Dear colleague,

In a mixed In-Zn-O film, oxygen vacancies sample the spread of local cation surroundings as well as the mean composition. Averaging over that spread gives a vacancy density no lower than the one you get from a composition-averaged energy. Below I derive the law, its limits and its crossovers, and then evaluate it for a model film.

1. THE LAW AND ITS PREMISES

Each oxygen site has z cation neighbours. Each neighbour is independently In with probability x or Zn with probability 1−x, and the cation arrangement is fixed. Vacancies are neutral and do not interact. Emptying a site costs an energy ε, the sum of e_i/z over its neighbours, so e_In and e_Zn are the costs at all-In and all-Zn sites. I take both as independent of temperature.

In equilibrium with oxygen gas, a filled site has weight 1 and an empty one has weight f = λ exp(−ε/kT). The factor λ contains the oxygen chemical potential and a vibrational factor, both taken as common to all sites. The probability that a site is empty is f/(1+f), which becomes f when f ≪ 1. Since the neighbours are independent, the average of f factorises:

c = λ [x exp(−e_In/(zkT)) + (1−x) exp(−e_Zn/(zkT))]^z.

For more cation species, the bracket becomes a sum over all of them. The composition-averaged energy would give

c_av = λ exp(−[x e_In + (1−x) e_Zn]/kT).

The exponential is convex, so Jensen's inequality gives c ≥ c_av, with equality when all cations present have the same e_i.

Write c_In and c_Zn for the dilute end-member fractions at the same temperature and gas pressure. Then

c^(1/z) = x c_In^(1/z) + (1−x) c_Zn^(1/z).

Plotted against x, the quantity c^(1/z) is a straight line.

Here x counts neighbours, whereas a film composition counts metal atoms. Let X be the In share of the metal atoms. With formal charges +3 for In, +2 for Zn and −2 for O, there are 1 + X/2 oxygen sites per metal atom. I assume coordination numbers 6 for In and 4 for Zn. That gives 4 + 2X bonds per metal atom, hence a mean of 4 per oxygen site at every X. Of these bonds 6X belong to In, so

x = 3X/(2+X), and conversely X = 2x/(3−x).

2. DIMENSIONAL ANALYSIS

Let Δ = e_Zn − e_In, and assume Δ > 0; for the opposite order, exchange the two labels. A common shift of both energies multiplies every c by the same factor, so c/c_Zn can depend only on Δ/kT, x and z. The law combines the first and last of these into

a = Δ/(zkT), with c/c_Zn = [1 + x(e^a − 1)]^z.

The enhancement over the averaged-energy estimate is

G = c/c_av = e^(−zax) [1 + x(e^a − 1)]^z.

The factor λ has cancelled. In the dilute regime, gas pressure changes the density but leaves G unchanged.

3. HIGH AND LOW TEMPERATURE

For small a, expand the logarithm. The second and third coefficients are the variance and third central moment of a variable that is 1 for In and 0 for Zn:

ln G = z [x(1−x)a²/2 + x(1−x)(1−2x)a³/6 + O(a⁴)].

The leading term is x(1−x)Δ²/(2z(kT)²). It falls as 1/T².

For large a at fixed x > 0, the In term dominates the bracket:

ln G = z [a(1−x) + ln x + (1−x)e^(−a)/x + …],
c = c_In x^z [1 + z(1−x)e^(−a)/x + …].

The factor x^z is the probability that all z neighbours are In. At low temperature the vacancies therefore sit at all-In sites.

Two temperature scales follow. The expansion parameter a reaches 1 at kT_a = Δ/z. The leading high-temperature term of ln G reaches 1 at kT_G = Δ√(x(1−x)/(2z)). A window with T_a < T < T_G, where a < 1 while that term exceeds 1, requires z > 2/(x(1−x)). The right-hand side is at least 8, so for z = 4 there is no such window at any composition.

The slope of an Arrhenius plot changes too. Let p be the probability that a given neighbour of a vacancy is In:

p = x e^a/(1 − x + x e^a).

Differentiating the law gives −∂ln(c/λ)/∂(1/kT) = e_Zn − pΔ. This lies below the composition-averaged energy by Δ(p−x). The difference starts as x(1−x)Δ²/(zkT) at high temperature and tends to Δ(1−x) at low temperature. Since λ is common to all compositions, the slope of a mixed film minus that of the In end member, taken at equal gas pressure, is (1−p)Δ.

4. THE TWO ENDS OF THE COMPOSITION RANGE

For little In in Zn oxide,

c/c_Zn = 1 + zx(e^a − 1) + z(z−1)x²(e^a − 1)²/2 + …

The averaged energy gives an initial slope za instead of z(e^a − 1), too small by the factor a/(e^a − 1). The full law doubles the vacancy fraction at

x_2 = (2^(1/z) − 1)/(e^a − 1),

while the averaged energy puts the doubling at x = ln 2/(za). The In and Zn terms in the bracket are equal at x* = 1/(1+e^a). Far above x*, the power law c_In x^z takes over.

For little Zn in In oxide, put y = 1−x:

c/c_In = 1 − zy(1 − e^(−a)) + …

The size of this slope stays below z however large a becomes. The averaged energy gives −za, which grows without bound. A Zn neighbour can at most remove a site from the vacancy count, and y small means that about zy of the sites have one.

Between the ends G has a maximum. Setting ∂ln G/∂x = 0 gives

x_m = 1/a − 1/(e^a − 1),
ln G_max = z [ln((e^a − 1)/a) − 1 + a/(e^a − 1)].

For small a, x_m = 1/2 − a/12 + … and ln G_max = za²/8 + …. For large a, x_m tends to 1/a, and ln G_max = z[a − 1 − ln a + (a−1)e^(−a) + …]. The largest enhancement thus moves towards the Zn-rich side as the film is cooled.

5. FEW AND MANY NEIGHBOURS

Hold e_In, e_Zn and T fixed and vary z. The law is a power mean of c_In and c_Zn with exponent 1/z, and a power mean does not increase when its exponent is lowered. Hence

c_av ≤ c ≤ x c_In + (1−x) c_Zn.

The upper bound is reached at z = 1, where each site has a single neighbour. The lower bound is approached as z → ∞, with c = c_av [1 + x(1−x)Δ²/(2z(kT)²) + …]. The crossover is at z ≈ x(1−x)(Δ/kT)²/2 when a is small there, and otherwise the full law is needed.

6. OXYGEN PRESSURE AND THE DILUTE LIMIT

For an ideal O₂ gas at pressure P and fixed temperature, the oxygen chemical potential is half the molecular one, so λ ∝ P^(−1/2). The first correction to diluteness comes from f/(1+f) = f − f² + …. It lowers c by the relative amount

c_In [x + (1−x)e^(−2a)]^z / [x + (1−x)e^(−a)]^z.

All-In sites have the largest f, which is c_In, so the relative shortfall cannot exceed c_In. The crossover is at c_In = 1, where the formula f/(1+f) makes all-In sites half empty. Starting from a dilute value c_In at pressure P, it lies at the pressure P c_In². At the opposite extreme, f ≫ 1 at every site, the independent-site formula gives an empty fraction 1 − ⟨1/f⟩ + …, where ⟨…⟩ is the average over sites.

7. NUMBERS FOR A MODEL In-Zn-O FILM

No value below is a measured property of In-Zn-O. I assume z = 4, Δ = 0.6 eV, a dilute In-end vacancy fraction c_In = 0.001 at 600 K, and an oxygen site density of 5 × 10²² cm⁻³ at every composition. Then a = 2.90, and the densities at 600 K are:

X (metal) | x (neighbours) | density, cm⁻³ | averaged energy, cm⁻³ | G
0 | 0 | 4.56 × 10¹⁴ | 4.56 × 10¹⁴ | 1
0.05 | 0.0732 | 1.19 × 10¹⁶ | 1.07 × 10¹⁵ | 11.1
0.2 | 0.273 | 4.78 × 10¹⁷ | 1.08 × 10¹⁶ | 44.2
0.5 | 0.600 | 7.48 × 10¹⁸ | 4.82 × 10¹⁷ | 15.5
0.8 | 0.857 | 2.80 × 10¹⁹ | 9.53 × 10¹⁸ | 2.94
1 | 1 | 5.00 × 10¹⁹ | 5.00 × 10¹⁹ | 1

The maximum enhancement is G = 44.4, at x = 0.287 or X = 0.211. Starting from pure Zn oxide, the vacancy fraction doubles at X = 0.00736; the averaged energy would put this at X = 0.0406. The two terms in the bracket are equal at X = 0.0353.

The full law is compared with the averaged-energy estimate in the plot of vacancy density against X, at T = 600 K with z = 4, Δ = 0.6 eV, c_In = 0.001 and an oxygen site density of 5 × 10²² cm⁻³ held fixed. The two curves meet at the pure oxides, and the full law lies higher at every composition between them. It rises steeply with the first additions of In, and the gap on the logarithmic scale, which is the enhancement G, is widest at the marked composition on the Zn-rich side.

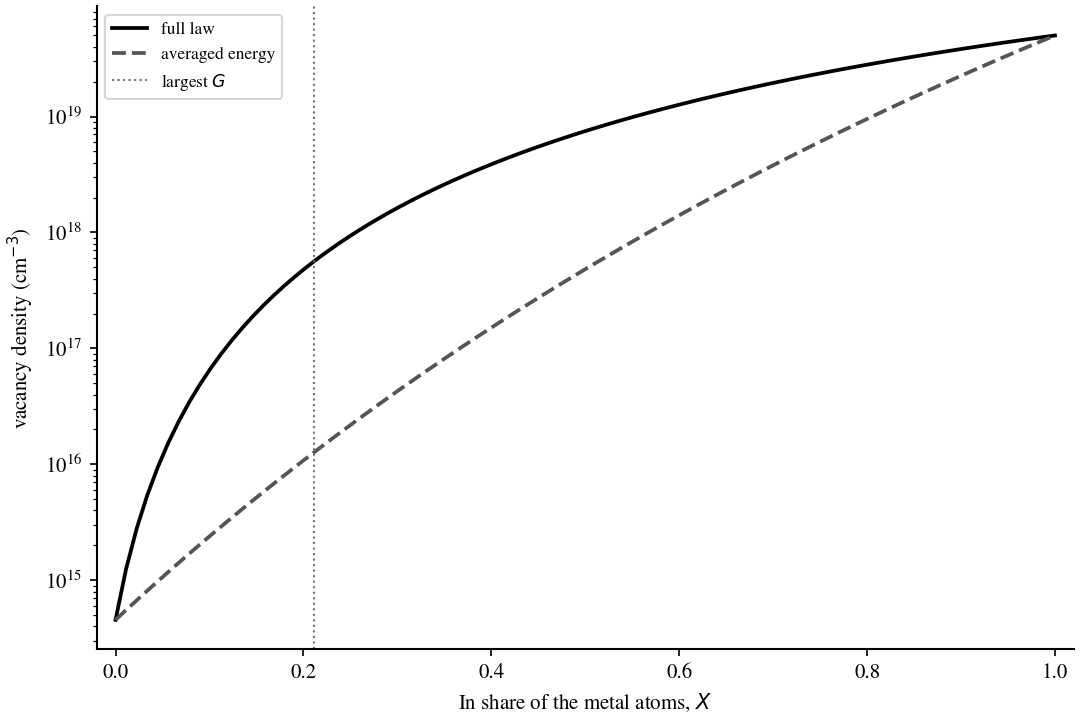

At X = 0.5, all-In sites make up a fraction 0.130 of the oxygen sites but hold a fraction 0.866 of the vacancies. The Arrhenius energy lies 0.219 eV below the composition average. The dilute law overestimates the vacancy fraction by a relative amount of about 8.73 × 10⁻⁴, within the bound c_In.

For the same composition, T_a = 1740 K and T_G = 1210 K. The next table compares ln G with the two expansions of section 3, each including its first correction:

T, K | full law | low-temperature form | high-temperature form
600 | 2.74 | 2.75 | 3.26
1200 | 0.858 | 0.903 | 0.912
1800 | 0.408 | 0.518 | 0.420

At 600 K the low-temperature form is the closer of the two, and at 1800 K the high-temperature form is. For this model film at 600 K, the scaling to use at X = 0.5 is therefore c ≈ c_In x^z with its first correction, where x = 3X/(2+X).